# Limits and scaling of the Coulomb spectrum: Li²⁺

**Lecturer:** Take two nonrelativistic, spinless point particles: an electron (mass $m$, charge $-e$) and a nucleus (mass $M$, charge $Ze$). Their potential energy is $-k/r$, with $k=Ze^2/4\pi\varepsilon_0$ in SI units.

**Student:** Both move. Why is that a one-body problem?

**Lecturer:** Use the centre of mass and the separation $\mathbf r=\mathbf r_e-\mathbf r_N$, with conjugate momenta $\mathbf P$ and $\mathbf p$. Then $\mathbf p_e=m\mathbf P/(m+M)+\mathbf p$ and $\mathbf p_N=M\mathbf P/(m+M)-\mathbf p$, so the cross terms cancel:

$$H=\frac{P^2}{2(m+M)}+\frac{p^2}{2\mu}-\frac kr,\qquad \mu=\frac{mM}{m+M}.$$

The centre of mass moves freely; set $\mathbf P=0$. From $\hbar,\mu,k$ we can form no dimensionless number, but a length and an energy:

$$a=\frac{\hbar^2}{\mu k}=\frac m\mu\frac{a_0}{Z},\qquad E_*=\frac{\mu k^2}{2\hbar^2}=\frac\mu mZ^2\,\mathrm{Ry},$$

where $a_0$ is the Bohr radius and Ry the Rydberg energy.

**Student:** Dimensions cannot give quantisation.

**Lecturer:** Boundary conditions do. With $\rho=r/a$, $\psi=u(\rho)Y_{lm_l}/\rho$ and $E=-\kappa^2E_*$, $\kappa>0$,

$$u''=\left[\frac{l(l+1)}{\rho^2}-\frac2\rho+\kappa^2\right]u.$$

Inserting the regular form $u=\rho^{l+1}e^{-\kappa\rho}\sum_jc_j\rho^j$ gives

$$\frac{c_{j+1}}{c_j}=\frac{2[\kappa(j+l+1)-1]}{(j+1)(j+2l+2)}.$$

Unless the series terminates, this ratio approaches $2\kappa/j$ and $u$ grows exponentially. Termination at $j=n_r\ge0$ requires $\kappa=1/n$:

$$E_n=-\frac\mu m\frac{Z^2\,\mathrm{Ry}}{n^2},\qquad n=n_r+l+1.$$

The degeneracy is $\sum_{l=0}^{n-1}(2l+1)=n^2$.

**Student:** So $l$ has vanished from the problem?

**Lecturer:** It survives in the wavefunction. The first two and last two coefficients give

$$u\propto\rho^{l+1}\left[1-\frac{\rho}{l+1}+\dots\right]\quad(\rho\to0),$$

$$u\propto\rho^ne^{-\rho/n}\left[1-\frac{n\,n_r(n+l)}{2\rho}+\dots\right]\quad(\rho\to\infty).$$

For $l>0$, attraction overtakes the centrifugal term at $\rho=l(l+1)/2$.

**Student:** Why not just fix the nucleus?

**Lecturer:** That is the limit $x=m/M\to0$. Expanding,

$$\mu=m(1-x+\dots)\quad(x\ll1),\qquad \mu=M(1-1/x+\dots)\quad(x\gg1).$$

The lighter particle sets the scale. The asymptotes $\mu=m$ and $\mu=M$ cross at $x=1$, where $\mu=m/2$.

For Li²⁺ take $Z$ = 3 and $M$ = 7 amu, so $x$ = 7.84 × 10⁻⁵ and $a$ = 17.6 pm. The model's ionisation energy $-E_1$ is 122.44 eV. Recoil has lowered it by 9.60 meV from the fixed-nucleus value, 122.45 eV.

**Student:** Does one scale really describe both low and high levels?

**Lecturer:** Yes, with powers of $n$:

$$E_{n+1}-E_n=\frac{(2n+1)E_*}{n^2(n+1)^2}=\frac{2E_*}{n^3}\left[1-\frac{3}{2n}+O(n^{-2})\right].$$

The first gap is $3E_*/4$, here 91.8 eV. A gap equals the remaining binding energy $|E_{n+1}|$ when $2n+1=n^2$, at $n=1+\sqrt2$. From $n=3$ onward the gap is the smaller.

**Student:** And $Z^2$ holds however large $Z$ gets?

**Lecturer:** For this Hamiltonian it has no corrections at small or large $Z$. But the virial theorem, $\langle p^2\rangle/2\mu=|E_n|$, gives a root-mean-square relative speed $Z\alpha c/n$, with $\alpha=e^2/4\pi\varepsilon_0\hbar c$. Our nonrelativistic premise therefore needs $Z\alpha\ll1$ in the ground state; here $Z\alpha$ = 0.0219.

**Student:** Small, but so was recoil.

**Lecturer:** Compare them. For a fixed nucleus, expanding $\sqrt{m^2c^4+p^2c^2}$ adds $-p^4/8m^3c^2$. The ground state $\psi\propto e^{-\rho}$ obeys $p^2\psi/2m=E_*(2/\rho-1)\psi$, with $\langle\rho^{-1}\rangle=1$ and $\langle\rho^{-2}\rangle=2$. To first order,

$$\Delta E_1=-\frac{E_*^2}{2mc^2}\left\langle\left(\frac2\rho-1\right)^2\right\rangle=-\frac54(Z\alpha)^2E_*.$$

At fixed $M$, this balances recoil at $Z=\sqrt{4x/5}/\alpha$, here 1.09; below that, recoil dominates. Li²⁺ lies above: in our spinless model the kinetic correction adds 73.4 meV of binding, 7.6 times what recoil removes.

Two straight lines cross at $Z$ = 1.09: recoil, growing as $Z^2$, is overtaken by the kinetic correction, growing as $Z^4$, and Li²⁺ lies to the right of the crossing. The lines give the sizes of these two opposite shifts of $E_1$ on logarithmic axes, with $Z$ treated as continuous and $M$ held at 7 amu.

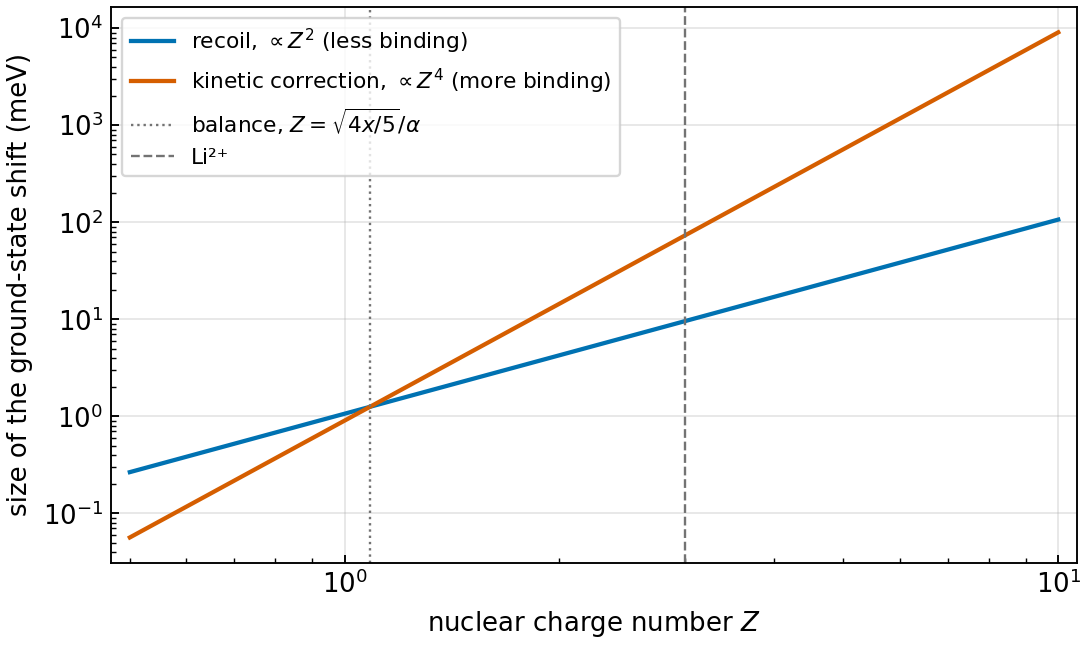

